# Appendix A. Edge overlap in the shot-noise limit of mark localisation

Consider an alignment mark imaged as $M$ well-separated edges, each blurred by a Gaussian of standard deviation $s$ and each carrying a small step $D$ on a background of $B$ photons per unit length. The shot-noise bound on the standard deviation of an unbiased estimate of its position is

$$
\sigma_0=\frac{1}{D}\sqrt{\frac{2\sqrt{\pi}\,sB}{M}} , \tag{A1}
$$

which grows as the square root of the blur. The spacing of the edges does not appear in (A1). Below, the premise that the edges are well separated is dropped, the other premises are kept, and the bound is derived for a finite spacing $w$.

## A.1 Model and conventions

The premises that are kept are the following.

1. The image is one-dimensional: the counts of one exposure are summed along the edges and recorded as a function of the transverse coordinate $x$. They form a Poisson process of mean density $\lambda(x)$ on the whole axis, without pixel averaging or detector noise.
2. The sharp pattern consists of $M/2$ bars of width $w$, separated by gaps of the same width. Thus $M$ is even and the pitch is $2w$. The photon density is $B+D/2$ on the bars and $B-D/2$ elsewhere, with $0<D<2B$. Both $B$ and $D$ are counts per unit length, and $B$ is the level halfway up the step.
3. The mean image is the sharp pattern convolved with a normalised Gaussian $g$ of standard deviation $s$.
4. The centre $x_0$ of the mark is the single unknown; $B$, $D$, $s$ and $w$ are known.
5. The step is small, $D\ll B$, and the information is evaluated to leading order in $D/B$.

The blur kernel and its integral, the profile of one edge, are

$$
g(x)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-x^2/2s^2},\qquad \Phi(x)=\int_{-\infty}^{x}g(x')\,dx' . \tag{A2}
$$

The edges lie at $x_k=x_0+[k-(M+1)/2]\,w$ for $k=1,\dots,M$. They rise and fall in turn, with signs $\epsilon_k=(-1)^{k-1}$, so that

$$
\lambda(x)=B-\frac{D}{2}+D\sum_{k=1}^{M}\epsilon_k\,\Phi(x-x_k). \tag{A3}
$$

## A.2 Where the separation enters

An interval $dx$ holds a Poisson count $N$ of mean $\mu=\lambda\,dx$. Its log-likelihood is $N\ln\mu-\mu$, apart from a term independent of $x_0$. The derivative with respect to $x_0$ is $(N/\mu-1)\,\partial\mu/\partial x_0$, which has zero mean and variance $(\partial\mu/\partial x_0)^2/\mu$. Counts in disjoint intervals are independent, so these variances add up to the Fisher information

$$
I=\int_{-\infty}^{\infty}\frac{1}{\lambda}\left(\frac{\partial\lambda}{\partial x_0}\right)^2dx . \tag{A4}
$$

The density is positive and smooth in $x_0$, and the Cramér–Rao inequality then states that an unbiased estimate of $x_0$ has a standard deviation of at least $\sigma=I^{-1/2}$. This bound is called the error in what follows.

A shift of the mark moves all edges together, and (A3) gives

$$
\frac{\partial\lambda}{\partial x_0}=-D\sum_{k=1}^{M}\epsilon_k\,g(x-x_k). \tag{A5}
$$

Premise 5 replaces $\lambda$ by $B$ in the denominator of (A4). Squaring (A5) produces a double sum over edges,

$$
I=\frac{D^2}{B}\sum_{j=1}^{M}\sum_{k=1}^{M}\epsilon_j\epsilon_k\int_{-\infty}^{\infty}g(x-x_j)\,g(x-x_k)\,dx . \tag{A6}
$$

Reversing every sign leaves (A6) unchanged, so it holds for dark bars as well as bright ones. The integral follows on completing the square,

$$
(x-a)^2+(x-b)^2=2\left(x-\frac{a+b}{2}\right)^2+\frac{(a-b)^2}{2}.
$$

The first term on the right leads to a Gaussian integral of value $\sqrt{\pi}\,s$, and the second to a constant factor:

$$
\int_{-\infty}^{\infty}g(x-a)\,g(x-b)\,dx=\frac{1}{2\sqrt{\pi}\,s}\exp\left[-\frac{(a-b)^2}{4s^2}\right]. \tag{A7}
$$

The $M$ diagonal terms of (A6), those with $j=k$, sum to

$$
I_0=\frac{MD^2}{2\sqrt{\pi}\,sB}, \tag{A8}
$$

and $I_0^{-1/2}$ is (A1). The square root of the blur arises here. An edge has a slope of order $D/s$ over a length of order $s$, so its squared slope integrates to a quantity proportional to $D^2/s$, while the noise density $B$ is independent of $s$.

The assumption of well-separated edges is the omission of the $M(M-1)$ terms with $j\ne k$. It treats the square of the sum in (A5) as the sum of the squares. By (A7), each omitted term is a Gaussian function of the distance between two edges, with standard deviation $\sqrt2\,s$.

## A.3 The first correction

Define the overlap parameter

$$
q=e^{-w^2/4s^2},\qquad 0<q<1 . \tag{A9}
$$

For each $n$ from 1 to $M-1$ there are $2(M-n)$ ordered pairs with $|j-k|=n$. Each such pair has separation $nw$ and sign $\epsilon_j\epsilon_k=(-1)^n$, and by (A7) it contributes $(-1)^n q^{n^2}$ times a diagonal term. Collecting the pairs gives

$$
I=I_0F,\qquad \sigma=\frac{\sigma_0}{\sqrt F},\qquad
F=1+2\sum_{n=1}^{M-1}(-1)^n\left(1-\frac nM\right)q^{n^2}. \tag{A10}
$$

Under premises 1 to 5 this holds at any spacing. The terms of the sum alternate in sign and decrease in magnitude, so successive partial sums bracket $F$:

$$
1-2\left(1-\frac1M\right)q\;\le\;F\;\le\;1-2\left(1-\frac1M\right)q+2\left(1-\frac2M\right)q^4 . \tag{A11}
$$

The upper limit is less than 1, because $q^4<q$. Overlap therefore raises the error at every finite spacing, and (A1) lies below the true bound. The sign comes from the alternation in (A5): between a rising and a falling edge the two slopes partly cancel, and the counts there respond less to a displacement of the mark.

Nearest neighbours enter $F$ at order $q$ and second neighbours at order $q^4$. Expanding $F^{-1/2}$ for small $q$ gives

$$
\frac{\sigma}{\sigma_0}=1+\left(1-\frac1M\right)q+\frac32\left(1-\frac1M\right)^2q^2+O(q^3). \tag{A12}
$$

To first order the corrected result is thus

$$
\boxed{\;\sigma\simeq\frac{1}{D}\sqrt{\frac{2\sqrt{\pi}\,sB}{M}}\left[1+\left(1-\frac1M\right)e^{-w^2/4s^2}\right]\;} \tag{A13}
$$

The relative correction is independent of $B$ and $D$, so a longer exposure lowers $\sigma_0$ and leaves the relative correction unchanged. The factor $1-1/M$ counts $M-1$ adjacent pairs shared among $M$ edges. A single bar has $M=2$ and $F=1-q$, and its first-order correction is $q/2$. For a long mark the correction tends to $q$, so adding edges at fixed spacing does not average it away.

The lower limit in (A11) gives a quantitative meaning to "well separated". The excess $\sigma/\sigma_0-1$ is at most a chosen tolerance $\delta$ if $F\ge(1+\delta)^{-2}$. Imposing this inequality on the lower limit and solving for $w$ yields the sufficient condition

$$
w\ge w_\delta=2s\sqrt{\ln\frac{2(1-1/M)}{1-(1+\delta)^{-2}}} . \tag{A14}
$$

## A.4 Effect on the square-root law

The dependence on blur is described by the local exponent $\nu=\partial\ln\sigma/\partial\ln s$, taken at fixed $w$, $M$, $B$ and $D$. Equation (A1) has $\nu=1/2$. From (A9), $\partial q/\partial\ln s=qw^2/2s^2$, and differentiating (A10) gives

$$
\nu=\frac12-\frac{w^2}{4s^2}\,\frac{q}{F}\frac{dF}{dq}
=\frac12+\frac{w^2}{2s^2}\left[\left(1-\frac1M\right)q+O(q^2)\right]. \tag{A15}
$$

To first order, the relative change of the exponent is $(w/s)^2$ times the relative change of the error in (A13). In the limit of weak overlap, $q\ll1$, the factor $(w/s)^2=4\ln(1/q)$ exceeds 1, so in this limit the square-root law is more sensitive to overlap than the value of the error is.

## A.5 A mark of fixed length

If the mark has to fit a length $L=Mw$, then $M=L/w$ and (A1) gives $\sigma_0\propto\sqrt w$. Taken alone, it would predict an error that falls without limit as the edges are packed more closely. The overlap terms change this conclusion.

Take the limit of a long mark, $M\to\infty$ at fixed $w/s$. The terms proportional to $n/M$ in (A10) vanish in this limit, because $\sum_n nq^{n^2}$ converges, and the information per unit length becomes that of a square wave of period $2w$. The harmonics of this wave have wavenumbers $\pi m/w$ and amplitudes $2D/\pi m$, with $m$ odd and positive. The blur multiplies each by $\exp(-\pi^2m^2s^2/2w^2)$, and differentiation multiplies it by its wavenumber. By Parseval's theorem the mean squared slope is half the sum of the squared amplitudes that result, so

$$
I=\frac{2LD^2}{Bw^2}\sum_{m\ \mathrm{odd}}e^{-\pi^2m^2s^2/w^2},\qquad
F=\frac{4\sqrt{\pi}\,s}{w}\sum_{m\ \mathrm{odd}}e^{-\pi^2m^2s^2/w^2}. \tag{A16}
$$

At fixed $L$ the term with $m=1$ is proportional to $w^{-2}\exp(-\pi^2s^2/w^2)$. It has its maximum at $w=\pi s$, where it gives

$$
\sigma_{\min}=\frac{\pi s}{D}\sqrt{\frac{eB}{2L}},\qquad
\frac{\sigma_{\min}}{\sigma_0}=\left(\frac{e\sqrt{\pi}}{4}\right)^{1/2}. \tag{A17}
$$

Here $e$ is the base of natural logarithms, and $\sigma_0$ is taken at the same spacing. The ratio equals 1.10. At this spacing the term with $m=3$ is $e^{-8}$ times the first, and retaining the complete sum moves the maximum to $w/s$ = 3.146. A long mark of fixed length thus has a best spacing set by the blur. When the spacing is chosen in this way, the error is proportional to $s$, because the number of edges falls as $1/s$.

## A.6 Size of the correction for a buried copper mark

The infrared image of a buried copper mark is represented by the model of Section A.1 with a blur of $s$ = 1 µm, read as the standard deviation in (A2). The remaining parameters are assumed: $M$ = 10 edges, a spacing $w$ = 4 µm, a background $B$ = 1.0 × 10⁷ photons per µm and a step $D$ = 2.0 × 10⁵ photons per µm. The copper and the layers above it enter through $s$, $B$ and $D$, and the figures below are those of the model.

Equation (A1) gives $\sigma_0$ = 9.41 nm. The overlap parameter is $q$ = 0.0183, and the first correction (A13) raises the error by 1.65%. The complete sum (A10) gives $F$ = 0.9670 and $\sigma$ = 9.57 nm, an excess of 1.69%. By (A11), all pairs beyond nearest neighbours together change $F$ by at most 1.8 × 10⁻⁷.

The exponent (A15) is $\nu$ = 0.636, against 0.632 from its first-order form and $1/2$ for separated edges. Doubling the blur of this mark multiplies the error by 2.30, where the square-root law gives $\sqrt2$.

The table lists the correction for several assumed spacings at the same $s$ and $M$. Since $M$ is fixed, $\sigma_0$ is the same in every row.

| $w$ (µm) | $q$ | First-order excess (A13), % | Complete excess (A10), % | $\nu$ |
|---|---|---|---|---|
| 2 | 0.368 | 33.1 | 65.1 | 1.99 |
| 3 | 0.105 | 9.49 | 11.1 | 1.02 |
| 4 | 0.0183 | 1.65 | 1.69 | 0.636 |
| 5 | 0.00193 | 0.174 | 0.174 | 0.522 |
| 6 | 1.23 × 10⁻⁴ | 0.0111 | 0.0111 | 0.502 |

The overlap correction can be separated from the effect of the finite step. A convolution with a positive normalised kernel stays between the two levels of the sharp pattern, so $B-D/2\le\lambda\le B+D/2$. The bound $\sigma_{\mathrm P}$ obtained from (A4) with its full denominator therefore satisfies

$$
\sqrt{1-\frac{D}{2B}}\;\le\;\frac{\sigma_{\mathrm P}}{\sigma}\;\le\;\sqrt{1+\frac{D}{2B}} . \tag{A18}
$$

For the assumed contrast $D/B$ = 0.020, this limits the change to 0.50%, which is smaller than the overlap correction at $w$ = 4 µm. Numerical integration of (A4) with the profile (A3) at that spacing gives a difference between $\sigma_{\mathrm P}$ and $\sigma$ of 0.0026%.

For a tolerance $\delta$ of 1%, condition (A14) shows that (A1) describes this mark of 10 edges when the bars and gaps are at least 4.25 µm wide. A long mark of fixed length reaches its least error at the smaller spacing of 3.15 µm, where overlap puts the error 9.7% above the value given by (A1).

The excess error $\sigma/\sigma_0-1$ is plotted against the spacing $w$ for $M$ = 10 edges and $s$ = 1 µm, from the complete sum (A10) and from the first-order form (A13). The two curves merge at wide spacings and fall below the tolerance of 1% near $w_\delta$ = 4.25 µm. At close spacings the first-order form underestimates the excess, giving 33.1% against 65.1% at $w$ = 2 µm.

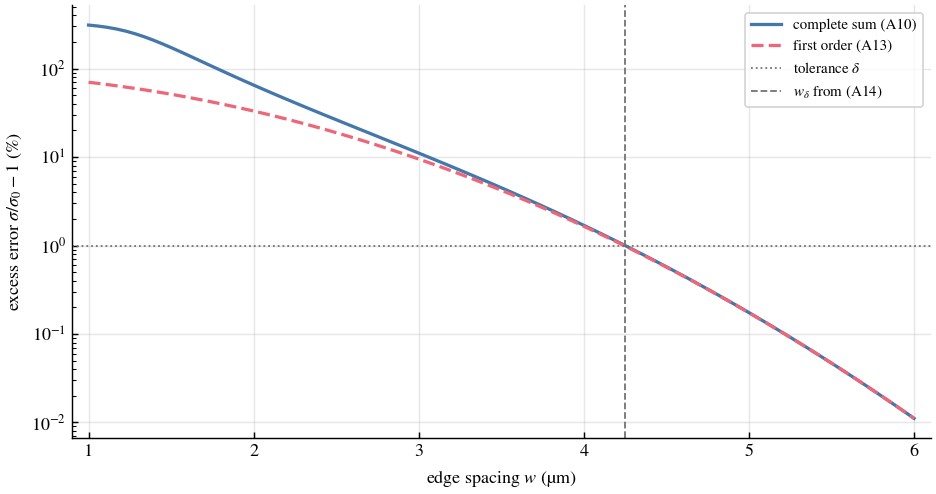

